# The worst gas velocity in a countercurrent spray tower

Raising the gas flow through a spray tower at fixed water flow has two opposing effects. The gas spends less time in the spray, but the drops fall more slowly against it, so the tower holds more of them. We show by two methods that the fraction of SiF₄ removed is smallest when the gas rises at half the terminal speed of the drops. The first method is a mass balance on a fixed slice of the tower. The second follows one molecule and counts the drops that it meets.

## Model and conventions

The tower is vertical, with cross-section $A$ and contact height $Z$. The coordinate $z$ points upward from the gas inlet at $z=0$ to the spray inlet at $z=Z$. The superficial velocities $u_g$ of the gas and $u_L$ of the liquid are the volume flows divided by $A$, and both are counted positive. The molar concentration of SiF₄ in the gas is $c$.

The premises are these.

1. **Gas.** Operation is steady, at uniform temperature and pressure. The gas moves in plug flow, with no mixing along $z$. SiF₄ is a trace component, so its removal leaves $u_g$ unchanged.
2. **Drops.** The drops are spheres of one diameter $d$, spread evenly over the cross-section. They do not merge, break, evaporate or reach the wall. Over the whole height they move downward relative to the gas at their terminal slip speed $v_t$.
3. **Dilute spray.** The volume of the drops is left out in finding the speed of the gas. The gas therefore rises at $u_g$ and the drops descend past the wall at $w=v_t-u_g$, with $0<u_g<v_t$.
4. **Uptake.** SiF₄ is removed at the drop surfaces and nowhere else. The molar flux to a surface is $k_g(c-c_s)$, where $k_g$ is the gas-film coefficient, $c$ refers to the gas approaching the drop and $c_s$ to the gas at the surface. Hydrolysis is taken to be fast and irreversible, so $c_s=0$.
5. **Film coefficient.** The value of $k_g$ is set by the diameter, the slip speed and the properties of the gas. None of these changes with $u_g$, so $k_g$ is constant.

By premise 4, one drop absorbs SiF₄ at the molar rate

$$
\dot m = k_g\,\pi d^2\,c . \tag{1}
$$

The number of transfer units is defined as $N=\ln(c_{\rm in}/c_{\rm out})$. The penetration, which is the fraction of SiF₄ that escapes, is then $e^{-N}$. The result to be derived is

$$
N=\frac{6k_g u_L Z}{d\,u_g\,(v_t-u_g)} , \tag{2}
$$

which at fixed $u_L$, $Z$, $d$ and $k_g$ has its least value at

$$
u_g=\frac{v_t}{2},\qquad N_{\min}=\frac{24\,k_g u_L Z}{d\,v_t^2}. \tag{3}
$$

## First derivation: a balance on a fixed slice

### Holdup and surface area

Let $\phi$ be the holdup, the fraction of the tower volume occupied by liquid. Liquid that fills a fraction $\phi$ of a horizontal plane and descends at speed $w$ carries a volume flux $\phi w$. In steady operation this flux equals $u_L$ at every height, so

$$
\phi=\frac{u_L}{v_t-u_g}. \tag{4}
$$

A sphere has a surface-to-volume ratio of $\pi d^2/(\pi d^3/6)=6/d$. The drop surface per unit tower volume is therefore

$$
a=\frac{6\phi}{d}.
$$

### The SiF₄ balance

Take the slice between $z$ and $z+dz$. Gas carries SiF₄ in through the bottom at the rate $Au_g\,c(z)$ and out through the top at the rate $Au_g\,c(z+dz)$. The slice contains the drop surface $aA\,dz$, which absorbs $k_g c$ per unit area. Nothing accumulates, so

$$
Au_g\,[c(z)-c(z+dz)]=k_g\,c\,aA\,dz ,
$$

and in the limit of a thin slice

$$
u_g\frac{dc}{dz}=-k_g a\,c . \tag{5}
$$

The coefficients do not depend on height. With $c(0)=c_{\rm in}$ the solution is

$$
c(z)=c_{\rm in}\exp\left(-\frac{k_g a z}{u_g}\right).
$$

Setting $z=Z$ and taking the logarithm gives

$$
N=\frac{k_g aZ}{u_g}=\frac{6k_g}{d}\,\phi\,\frac{Z}{u_g}. \tag{6}
$$

Thus $N$ is proportional to the product of the holdup and the gas residence time $Z/u_g$. Inserting the holdup (4) yields equation (2).

### The minimum

The logarithmic derivative of (2) separates the two effects:

$$
\frac{d\ln N}{du_g}=-\frac{1}{u_g}+\frac{1}{v_t-u_g}=\frac{2u_g-v_t}{u_g\,(v_t-u_g)} .
$$

The first term is the loss of residence time, and the second is the gain in holdup. Their sum is negative for $u_g<v_t/2$ and positive for $u_g>v_t/2$, so $u_g=v_t/2$ is the minimum over the whole interval $0<u_g<v_t$. There $u_g(v_t-u_g)=v_t^2/4$, which gives (3). Above this velocity the holdup grows by a larger fraction than the residence time shrinks, and $N$ rises as the drops approach suspension.

## Second derivation: the survival of one molecule

This route uses no concentration profile, holdup or differential equation. Mark one SiF₄ molecule that enters at time $t=0$. It belongs to a thin horizontal sheet of gas that rises at $u_g$. We need the chance that one drop crossing this sheet captures the molecule, and the number of drops that cross.

### Capture by one drop

Let the sheet have thickness $\delta$, and treat each drop as a point sink with the strength (1). The drop moves at $v_t$ relative to the sheet, so it stays inside for a time $\delta/v_t$ and absorbs the amount $k_g\pi d^2c\,\delta/v_t$. The sheet holds the amount $cA\delta$. If the drop crosses at a random horizontal position, every molecule in the sheet has the same chance of capture,

$$
p=\frac{k_g\pi d^2c\,\delta/v_t}{cA\delta}=\frac{\sigma}{A},\qquad \sigma=\frac{k_g\pi d^2}{v_t}. \tag{7}
$$

The drop acts as though it cleared a column of cross-section $\sigma$, which we take to be smaller than $A$. The probability $p$ contains neither $c$ nor $u_g$.

### The number of drops met

Each drop has the volume $\pi d^3/6$, so the number released per unit area and time is

$$
J=\frac{6u_L}{\pi d^3}.
$$

A drop released at time $\tau$ is at the height $Z-w(t-\tau)$ at time $t$, while the sheet is at $u_gt$. Equating the two and using $u_g+w=v_t$ gives the meeting height

$$
z_\times=\frac{u_g\,(Z+w\tau)}{v_t}.
$$

The meeting takes place inside the tower if $0<z_\times<Z$. The lower bound requires $\tau>-Z/w$, and the upper bound requires $\tau<Z/u_g$. The molecule is therefore exposed to the drops released in the interval

$$
-t_d<\tau<t_g,\qquad t_d=\frac{Z}{w},\quad t_g=\frac{Z}{u_g},
$$

where $t_d$ is the fall time of a drop and $t_g$ is the rise time of the gas. Drops with negative $\tau$ are already in the tower when the molecule enters. Drops with positive $\tau$ are released during its ascent. The mean number of crossings is

$$
M=JA\,(t_g+t_d). \tag{8}
$$

### The survival probability

Let the drops be released independently at a constant mean rate. The number $m$ of crossings then has a Poisson distribution with mean $M$. If the crossings are independent trials, the molecule survives $m$ of them with probability $(1-p)^m$. Averaging over $m$ with the exponential series gives

$$
P=\sum_{m=0}^{\infty}e^{-M}\frac{M^m}{m!}(1-p)^m=e^{-M}e^{M(1-p)}=e^{-Mp}.
$$

The survival probability of one molecule is the expected fraction that escapes, so $P=e^{-N}$ and

$$
N=Mp=\sigma J\,(t_g+t_d). \tag{9}
$$

The two factors are

$$
\sigma J=\frac{6k_gu_L}{d\,v_t},\qquad t_g+t_d=\frac{Z\,v_t}{u_g\,(v_t-u_g)} .
$$

Their product is equation (2).

### The minimum

The factor $\sigma J$ does not depend on the gas velocity, so the worst case is the one with the shortest total time $t_g+t_d$. The two speeds have the fixed sum $u_g+w=v_t$. From $(u_g+w)^2=4u_gw+(u_g-w)^2$ we obtain

$$
t_g+t_d=\frac{Z}{v_t}\,\frac{(u_g+w)^2}{u_gw}=\frac{Z}{v_t}\left[4+\frac{(u_g-w)^2}{u_gw}\right].
$$

The last term is positive unless $u_g=w$, where it vanishes. The molecule therefore meets the fewest drops when gas and drops pass the wall at equal speeds, $u_g=w=v_t/2$. Then $t_g+t_d=4Z/v_t$, and (9) gives (3). Exchanging $u_g$ and $w$ leaves the total time unchanged, so the velocities $u_g$ and $v_t-u_g$ give the same removal.

## What each route assumes

Both routes use premises 1 to 5 and the single-drop rate (1). Their agreement checks the counting and the algebra, and it does not test these shared premises.

| Point | Slice balance | Molecule survival |
|---|---|---|
| Viewpoint | Fixed in the tower | Rising with the gas |
| Spray | Continuous surface density $a$ | Discrete point sinks |
| Drop statistics | Uniform mean holdup | Poisson release at random positions |
| Gas composition | One value of $c$ at each height | Same chance of capture for every molecule in a sheet |
| Uptake proportional to $c$ | Makes (5) linear | Makes $p$ independent of $c$ |
| Rise near suspension | Growth of $\phi$ | Growth of $t_d$ |

**The slice balance** assumes that every drop at a given height sees the mean concentration there, so that no drop lies in gas depleted by a particular neighbour. It needs no distribution of release times.

**The survival argument** assumes that one crossing does not alter the chance of capture in the next. It also needs the distribution of the count. If the count were fixed at $M$, the survival probability would be $(1-p)^M$, and $N$ would be multiplied by

$$
\frac{-\ln(1-p)}{p}=1+\frac p2+\dots
$$

The two ways of releasing drops thus agree for $p\ll1$.

The two explanations of the rise near suspension are equivalent. The liquid in the tower has the volume $u_LAt_d$, which also equals $\phi AZ$, so $\phi=u_Lt_d/Z$.

### The fast reaction

Suppose that hydrolysis consumes SiF₄ at the finite rate $k_sc_s$ per unit area, with a constant $k_s$. Equating this to $k_g(c-c_s)$ gives the flux $Kc$, where $1/K=1/k_g+1/k_s$. Both routes then hold with $K$ in place of $k_g$. A slower first-order reaction lowers $N$ but leaves its minimum at $v_t/2$, and premise 4 is the limit $k_s\gg k_g$.

### The fixed liquid flux

If the water flow is instead made to follow the gas flow, so that $u_L=ru_g$ with constant $r$, equation (2) becomes

$$
N=\frac{6k_g rZ}{d\,(v_t-u_g)} .
$$

This increases with $u_g$ throughout the interval. The minimum at $v_t/2$ therefore belongs to operation at fixed $u_L$ and is absent at a fixed liquid-to-gas ratio.

### The dilute spray

Equation (4) gives a holdup that grows without bound as $u_g\to v_t$, which contradicts premise 3. To remove that premise, keep $v_t$ and $k_g$ constant but let the gas flow through the open fraction $1-\phi$ of the cross-section. The speeds of gas and drops must still add up to the slip speed:

$$
\frac{u_g}{1-\phi}+\frac{u_L}{\phi}=v_t .
$$

With $x=u_g/v_t$ and $\lambda=u_L/v_t<1$, this reads

$$
x=(1-\phi)\left(1-\frac{\lambda}{\phi}\right). \tag{10}
$$

Equation (10) is a quadratic in $\phi$. The root that vanishes with the liquid flux is

$$
\phi=\frac{1+\lambda-x-\sqrt{(1+\lambda-x)^2-4\lambda}}{2}
=\frac{\lambda}{1-x}\left[1+\frac{\lambda x}{(1-x)^2}+\dots\right]. \tag{11}
$$

The leading term is (4), so premise 3 holds when $\lambda\ll(1-x)^2$.

The right side of (10) has the derivative $\lambda/\phi^2-1$ and is greatest at $\phi=\sqrt\lambda$. No steady countercurrent state exists above the corresponding velocity, which is the flooding point of this model:

$$
x_f=\left(1-\sqrt\lambda\right)^2 .
$$

The balance (5) and equation (6) remain valid, because they are written with the superficial velocity and a general holdup. They give $N=6k_gZ\phi/(d\,v_t\,x)$. At flooding this has the finite value

$$
N_f=\frac{N_{\min}}{4\sqrt\lambda\,\left(1-\sqrt\lambda\right)^2}.
$$

To locate the minimum, put $q=1/\phi$ in (10), so that $x/\phi=(q-1)(1-\lambda q)$. This parabola peaks midway between its zeros, at $q=(1+\lambda)/(2\lambda)$, with the value $(1-\lambda)^2/(4\lambda)$. The holdup there, $2\lambda/(1+\lambda)$, is below $\sqrt\lambda$ and so lies on the root (11). The worst point becomes

$$
x_*=\frac{(1-\lambda)^2}{2(1+\lambda)},\qquad N_*=\frac{N_{\min}}{(1-\lambda)^2}, \tag{12}
$$

which reduces to (3) as $\lambda\to0$.

## A model tower for SiF₄

Take drops of diameter 1.5 mm, a height of 4 m, a cross-section of 0.2 m² and a liquid flux of 0.01 m/s. Assume a slip speed of 5 m/s and a film coefficient of 0.1 m/s. All the values below belong to this model.

The worst gas velocity is 2.50 m/s. By the first route, the holdup there is 0.400 % and the surface density is 16 m²/m³, so (6) gives $N$ = 2.56. By the second route, the molecule faces on average 3.62 × 10⁶ crossings, each with a capture probability of 7.07 × 10⁻⁷, so (9) gives $N$ = 2.56. The removal is 92.3 %.

In the table, the last column uses (6) with the holdup (11). The other columns use the dilute-spray formulas.

| $u_g$ (m/s) | $t_g$ (s) | $t_d$ (s) | Holdup (%) | $N$ | Penetration (%) | $N$, finite holdup |
|---|---|---|---|---|---|---|
| 0.5 | 8 | 0.889 | 0.222 | 7.11 | 0.0816 | 7.11 |
| 1.5 | 2.67 | 1.14 | 0.286 | 3.05 | 4.75 | 3.05 |
| 2.5 | 1.60 | 1.60 | 0.400 | 2.56 | 7.73 | 2.57 |
| 3.5 | 1.14 | 2.67 | 0.667 | 3.05 | 4.75 | 3.10 |
| 4.5 | 0.889 | 8 | 2 | 7.11 | 0.0816 | 9.42 |

Finite holdup moves the worst velocity to 2.485 m/s and raises the least $N$ by 0.40 %. In the last row it raises $N$ by 32 %. The model floods at 4.56 m/s, where $N_f$ = 15.7.

### Meeting a removal target

A required removal $\eta$ corresponds to $N_{\rm req}=-\ln(1-\eta)$. Equation (2) can be written as $N=N_{\min}/[4x(1-x)]$. If $N_{\min}<N_{\rm req}$, the tower misses the target between the two velocities

$$
u_\pm=\frac{v_t}{2}\left(1\pm\sqrt{1-\frac{N_{\min}}{N_{\rm req}}}\right).
$$

For a target of 95 %, $N_{\rm req}$ = 3.00, and the model tower fails between 1.55 and 3.45 m/s. Passing at one low and one high gas flow therefore does not establish that a tower passes between them. By (3), the target is met over the whole range if

$$
Z\ge\frac{N_{\rm req}\,d\,v_t^2}{24\,k_gu_L},
$$

which here requires 4.68 m. Since $N_*>N_{\min}$, this height also suffices with finite holdup, up to flooding.

The dilute-spray result (2) and the finite-holdup result, (6) with (11), are compared in the figure up to just short of flooding, for the model tower with $Z$ = 4 m and $u_L$ = 0.01 m/s. The two curves nearly coincide around the broad minimum near 2.5 m/s, where both dip below the $N_{\rm req}$ needed for 95 % removal. They separate as the gas approaches the flooding velocity of 4.56 m/s, where the dilute-spray formula underestimates $N$.

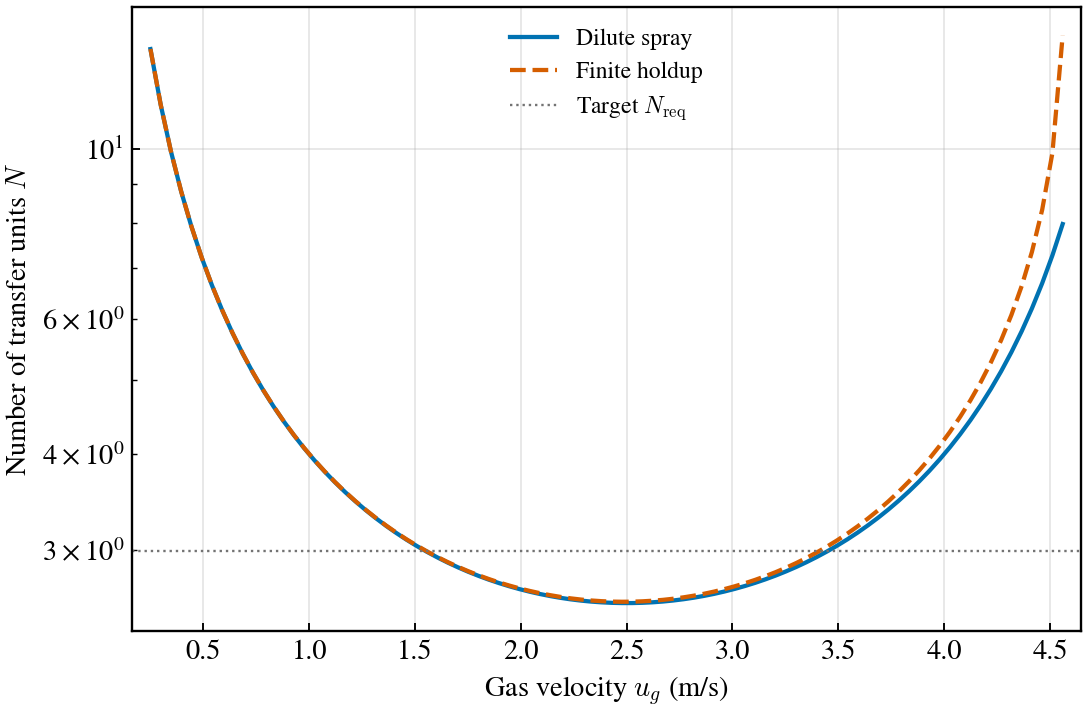

### Fluorine in the effluent

Each absorbed molecule brings four fluorine atoms into the water. For water that enters free of fluorine and passes through once, the total fluorine concentration at the drain, summed over all hydrolysis products, is

$$
C_F=\frac{4u_g\,c_{\rm in}\left(1-e^{-N}\right)}{u_L}.
$$

With an inlet concentration of 0.004 mol/m³, the 4 m tower at its worst gas velocity discharges water with 3.69 mol/m³ of fluorine and lets 7.73 % of the SiF₄ escape.